**Drift offset and stability of run-to-run EWMA control**

**Premises and conventions**

A chamber deposits a tungsten film on one wafer per run. The integer n counts runs since the last chamber clean, and n = 0 is the first run after it. The deposition time uₙ is the recipe variable and yₙ is the film thickness. Between two cleans the thickness obeys

yₙ = A + B uₙ + d n. (1)

Here A is the intercept, B is the thickness gained per unit deposition time, and d is the thickness change from one run to the next at fixed deposition time. Since n is a pure number, d has the unit of thickness. The constants A, B and d do not change between cleans, and B ≠ 0. Each thickness is measured without error before the next recipe is set, and the chamber executes every deposition time that the controller requests.

The controller does not know A, B and d. It predicts the thickness with a fixed gain b ≠ 0 and an adjustable intercept aₙ:

ŷₙ = aₙ + b uₙ. (2)

The value aₙ uses measurements up to run n − 1. The deadbeat recipe makes the predicted thickness equal to the target Y. Setting ŷₙ = Y in (2) gives

uₙ = (Y − aₙ)/b. (3)

After the run, the measured thickness yields an apparent intercept

pₙ = yₙ − b uₙ. (4)

The exponentially weighted moving average (EWMA) mixes this new value with the old estimate:

aₙ₊₁ = w pₙ + (1 − w) aₙ, 0 < w ≤ 1. (5)

The thickness deviation is defined as

eₙ = yₙ − Y, (6)

so a positive eₙ means a film thicker than the target. The task is to find how eₙ evolves, when it converges, and to what value.

**From the intercept update to the error recursion**

By (3), b uₙ = Y − aₙ. Inserting this in (4) gives

pₙ = yₙ − Y + aₙ = aₙ + eₙ. (7)

The thickness deviation therefore equals the difference between the apparent intercept and its estimate. With (7), the update (5) becomes

aₙ₊₁ = w (aₙ + eₙ) + (1 − w) aₙ = aₙ + w eₙ. (8)

Writing (3) for runs n + 1 and n and subtracting gives

uₙ₊₁ − uₙ = −(aₙ₊₁ − aₙ)/b = −(w/b) eₙ. (9)

The controller thus sums past deviations, which is integral action with gain w/b. For positive b, a film that is too thick shortens the next deposition.

The process equation (1), written for the same two runs, gives

yₙ₊₁ − yₙ = B (uₙ₊₁ − uₙ) + d.

The intercept A cancels. The target is constant, so the left side equals eₙ₊₁ − eₙ. Inserting (9) yields

eₙ₊₁ = (1 − wB/b) eₙ + d. (10)

Two abbreviations are useful:

g = wB/b, λ = 1 − g. (11)

The loop gain g is the fraction of a deviation that the next recipe removes. The factor λ is the fraction that remains. Equation (10) then reads eₙ₊₁ = λ eₙ + d.

**Solution for every run**

Since w > 0 and B ≠ 0, g is nonzero. A constant deviation e* satisfies (10) if e* = λ e* + d, that is, g e* = d. Hence

e* = d/g = d b/(wB). (12)

Subtracting e* = λ e* + d from (10) removes the drift term:

eₙ₊₁ − e* = λ (eₙ − e*).

Each run multiplies the distance from e* by λ. Applying this n times from run 0 gives

eₙ = e* + λⁿ (e₀ − e*). (13)

The starting value follows from (1), (3) and (6) at n = 0:

e₀ = A + B (Y − a₀)/b − Y. (14)

Equations (12) to (14) determine the thickness of every run in the clean cycle. The initial intercept estimate a₀ affects e₀, but neither λ nor e*.

**Stability condition**

The loop is called stable if eₙ converges to e* from every starting deviation e₀. By (13), this requires λⁿ → 0, which holds if and only if |λ| < 1. In terms of g,

−1 < 1 − g < 1.

Subtracting 1 and multiplying by −1, which reverses the inequalities, gives

0 < wB/b < 2. (15)

The left inequality requires B and b to have the same sign, because w is positive. If the signs differ, the correction (9) moves the thickness away from the target. The right inequality limits how strongly the controller may overcorrect. It becomes w < 2b/B when B/b is positive. Since w ≤ 1, every permitted weight is stable if 0 < B/b < 2. A controller gain b larger than half the process gain B, with both positive, is therefore sufficient for stability at any weight in (5).

The sign of λ distinguishes the forms of convergence:

- For 0 < g < 1, λ is positive and less than 1. The distance from e* shrinks without changing sign.
- For g = 1, λ = 0. The deviation equals e* = d from run 1 onward.
- For 1 < g < 2, λ lies between −1 and 0. The distance from e* shrinks and changes sign at each run.
- For g = 2, λ = −1. The deviation alternates between e₀ and 2e* − e₀ and does not converge unless e₀ = e*.
- For g < 0 or g > 2, |λ| > 1. Any nonzero initial distance from e* grows without bound as n increases.

For a stable loop with λ ≠ 0 and e₀ ≠ e*, the distance from e* is at most a chosen tolerance δ > 0 when

|λ|ⁿ |e₀ − e*| ≤ δ.

Taking logarithms and dividing by ln(1/|λ|), which is positive, gives

n ≥ ln(|e₀ − e*|/δ) / ln(1/|λ|). (16)

If the right side is negative, the condition already holds at n = 0.

**Why a steady offset remains**

The offset (12) can be derived a second time from the age of the data in the moving average. This derivation also explains the separate roles of w and B/b.

Suppose that the deviation is constant. The thickness is then constant from run to run, so (1) requires

B (uₙ₊₁ − uₙ) + d = 0, or uₙ₊₁ − uₙ = −d/B. (17)

By (3), the intercept estimate must then change in each run by

s = aₙ₊₁ − aₙ = −b (uₙ₊₁ − uₙ) = d b/B. (18)

Equation (7) and the constant deviation show that pₙ changes by the same amount s. The estimate is therefore following a straight ramp.

Repeated use of (5) over K past runs gives

aₙ = w Σ (1 − w)ᵏ pₙ₋₁₋ₖ + (1 − w)ᴷ aₙ₋ₖ′, with k = 0, …, K − 1 and k′ = K.

In the last term the index of a is n − K. Extend the steady ramp to all earlier runs and let K grow without bound. The value of a at run n − K is linear in K, while (1 − w)ᴷ decreases geometrically for 0 < w < 1 and is zero for w = 1 and K ≥ 1. The last term vanishes. On the ramp,

pₙ₋₁₋ₖ = pₙ − s (k + 1),

where k + 1 is the age of the datum in runs. With q = 1 − w, and q⁰ = 1, the required sums are

Σ qᵏ = 1/(1 − q) = 1/w,

Σ (k + 1) qᵏ = 1/(1 − q)² = 1/w²,

both taken from k = 0 to infinity. The second follows from Σ qᵏ⁺¹ = q/(1 − q) by differentiation with respect to q. The weights w qᵏ thus add to 1, and the mean age of the data is w/w² = 1/w runs. Therefore

aₙ = pₙ − s/w, and e* = pₙ − aₙ = s/w = d b/(wB). (19)

This agrees with (12). The offset is the ramp per run multiplied by the mean age of the data. A smaller weight makes the data older and the offset larger. A gain mismatch changes the ramp that the controller sees from d to d b/B.

Equation (9) leads to the same conclusion in terms of the recipe. The deposition time must change by −d/B in every run to cancel the drift. The controller changes it by −(w/b) eₙ, so a zero deviation would leave the recipe unchanged. For d ≠ 0, a steady nonzero deviation is needed to drive the continuing correction.

**Average over one clean cycle**

Let N runs be made between cleans, with n = 0, …, N − 1. The finite geometric sum is

Σ λⁿ = (1 − λᴺ)/(1 − λ) = (1 − λᴺ)/g.

Averaging (13) then gives the mean deviation over the cycle:

ē = e* + (e₀ − e*)(1 − λᴺ)/(N g). (20)

For a stable loop, the second term tends to zero as N increases, because its numerator stays bounded. A finite cycle retains a contribution from the first recipe after the clean.

If the recipe is instead held at its initial value u₀, equation (1) gives eₙ = e₀ + d n. The deviation then changes by d in each run throughout the cycle. In a stable EWMA loop the deviation instead approaches the constant offset e* as n increases, by (13).

**Removing the offset with a drift increment**

The offset can be removed by adding a fixed increment D to the intercept update:

aₙ₊₁ = aₙ + w eₙ + D. (21)

By (3), the deposition time now changes by −(w eₙ + D)/b. Inserting this change in the difference of (1) gives

eₙ₊₁ = λ eₙ + d − (B/b) D. (22)

The factor λ, and with it the stability condition (15), is unchanged. The new steady deviation is

e*(D) = [d − (B/b) D]/g = (d b/B − D)/w. (23)

It vanishes for D = d b/B. By (18), this is the change per run of the intercept estimate in the steady uncorrected loop. The increment can therefore be read from the record of aₙ without separate knowledge of B and d. If the chosen increment exceeds d b/B by ΔD, the remaining offset is −ΔD/w.

**Random thickness variation and choice of weight**

A larger stable loop gain reduces the magnitude of the drift offset, but it also changes the response to random variation. To calculate this response, return to the update without the increment D and add a random term to the process:

yₙ = A + B uₙ + d n + εₙ. (24)

The εₙ are independent real thickness variations with mean zero and variance σ² > 0. The initial estimate a₀ is a fixed number. Equations (7) to (9) still hold, because they follow from the controller equations alone. The difference of (24) between consecutive runs gives

eₙ₊₁ = λ eₙ + d + εₙ₊₁ − εₙ. (25)

Define xₙ = eₙ − εₙ, the part of the deviation fixed before run n. Substitution of eₙ = xₙ + εₙ in (25) yields

xₙ₊₁ = λ xₙ + d − (1 − λ) εₙ = λ xₙ + d − g εₙ. (26)

The mean of xₙ, which is also the mean of eₙ, obeys (10). Equation (13) therefore gives the mean deviation, with e₀ replaced by its mean.

The value xₙ depends on the random terms before run n, so it is independent of εₙ. Its variance Vₙ obeys

Vₙ₊₁ = λ² Vₙ + g² σ², V₀ = 0. (27)

For |λ| < 1, Vₙ converges to V = g²σ²/(1 − λ²). Since

1 − λ² = (1 − λ)(1 + λ) = g (2 − g),

the limit is V = g σ²/(2 − g). Independence of xₙ and εₙ lets their variances be added:

Var(e) = σ² + g σ²/(2 − g) = 2σ²/(2 − g). (28)

The steady mean square deviation from target is the square of the mean plus the variance:

M(g) = d²/g² + 2σ²/(2 − g), 0 < g < 2. (29)

For d ≠ 0, the first term decreases with g and the second increases. The derivatives are

M′(g) = −2d²/g³ + 2σ²/(2 − g)²,

M″(g) = 6d²/g⁴ + 4σ²/(2 − g)³ > 0.

M grows without bound at both ends of the interval and has positive curvature, so it has one minimum. Setting M′ = 0 gives its position g₀:

σ² g₀³ = d² (2 − g₀)². (30)

For B/b > 0, the corresponding weight is w₀ = g₀ b/B. If w₀ ≤ 1, it is the weight that minimises M. If w₀ > 1, M decreases over the whole permitted range of weights, and w = 1 is the best permitted choice.

**Numerical illustration: tungsten thickness between chamber cleans**

Consider a model tungsten process with a target thickness Y = 200 nm and N = 25 runs between cleans. The assumed process parameters are A = −10 nm, B = 2 nm/s and d = −0.5 nm per run. The negative drift means that the film becomes thinner at fixed deposition time. The controller is set to b = 2.5 nm/s, w = 0.4 and a₀ = −65 nm. First let εₙ = 0.

The loop gain and the remaining fraction are

g = wB/b = 0.320, λ = 1 − g = 0.680.

The stability condition (15) is satisfied, and the distance from the steady offset shrinks without changing sign. The stability limit 2b/B = 2.50 exceeds 1, so every weight permitted by (5) is stable in this model.

The first deposition time is u₀ = (Y − a₀)/b = 106 s. Equation (14) gives an initial deviation e₀ = 2 nm. The steady offset is

e* = d b/(wB) = −1.56 nm.

The first film is thicker than the target, while the steady film is thinner. Equation (13) gives e₁ = 0.860 nm after one recipe correction. By (16), the deviation lies within δ = 0.1 nm of e* from run n = 10 onward. In the last run before the clean, n = 24, the deviation is −1.56 nm and the deposition time is 110.2 s. With the recipe held at u₀, the deviation in that run would be −10 nm.

The mean deviation over the cycle, from (20), is −1.12 nm. In steady operation the intercept estimate changes by −0.625 nm per run. Using this value as D in (21) removes the steady offset.

Now include random variation with an assumed standard deviation σ = 1 nm and set D = 0. Equation (29) gives a steady root mean square deviation of 1.91 nm at the chosen weight. Solving (30) gives g₀ = 0.736 and w₀ = 0.920, which is a permitted weight. The corresponding offset is −0.679 nm, and the root mean square deviation falls to 1.43 nm. These thicknesses and weights are results of the model with the stated parameters.

The loop gain g is varied in the plot of the steady root mean square deviation and its two contributions, with d = −0.5 nm per run and σ = 1 nm held fixed. The drift offset dominates at small g and the random variation at large g, so the root mean square deviation has a minimum at g₀, to the right of the chosen gain. With the present B and b, the permitted weights reach only up to g = 0.800; larger gains would require a smaller b.

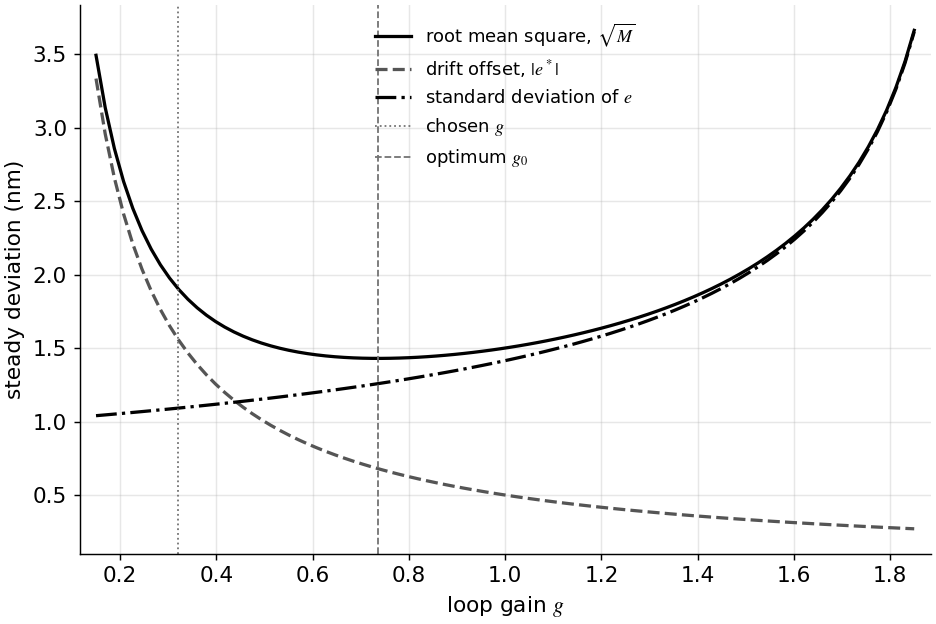

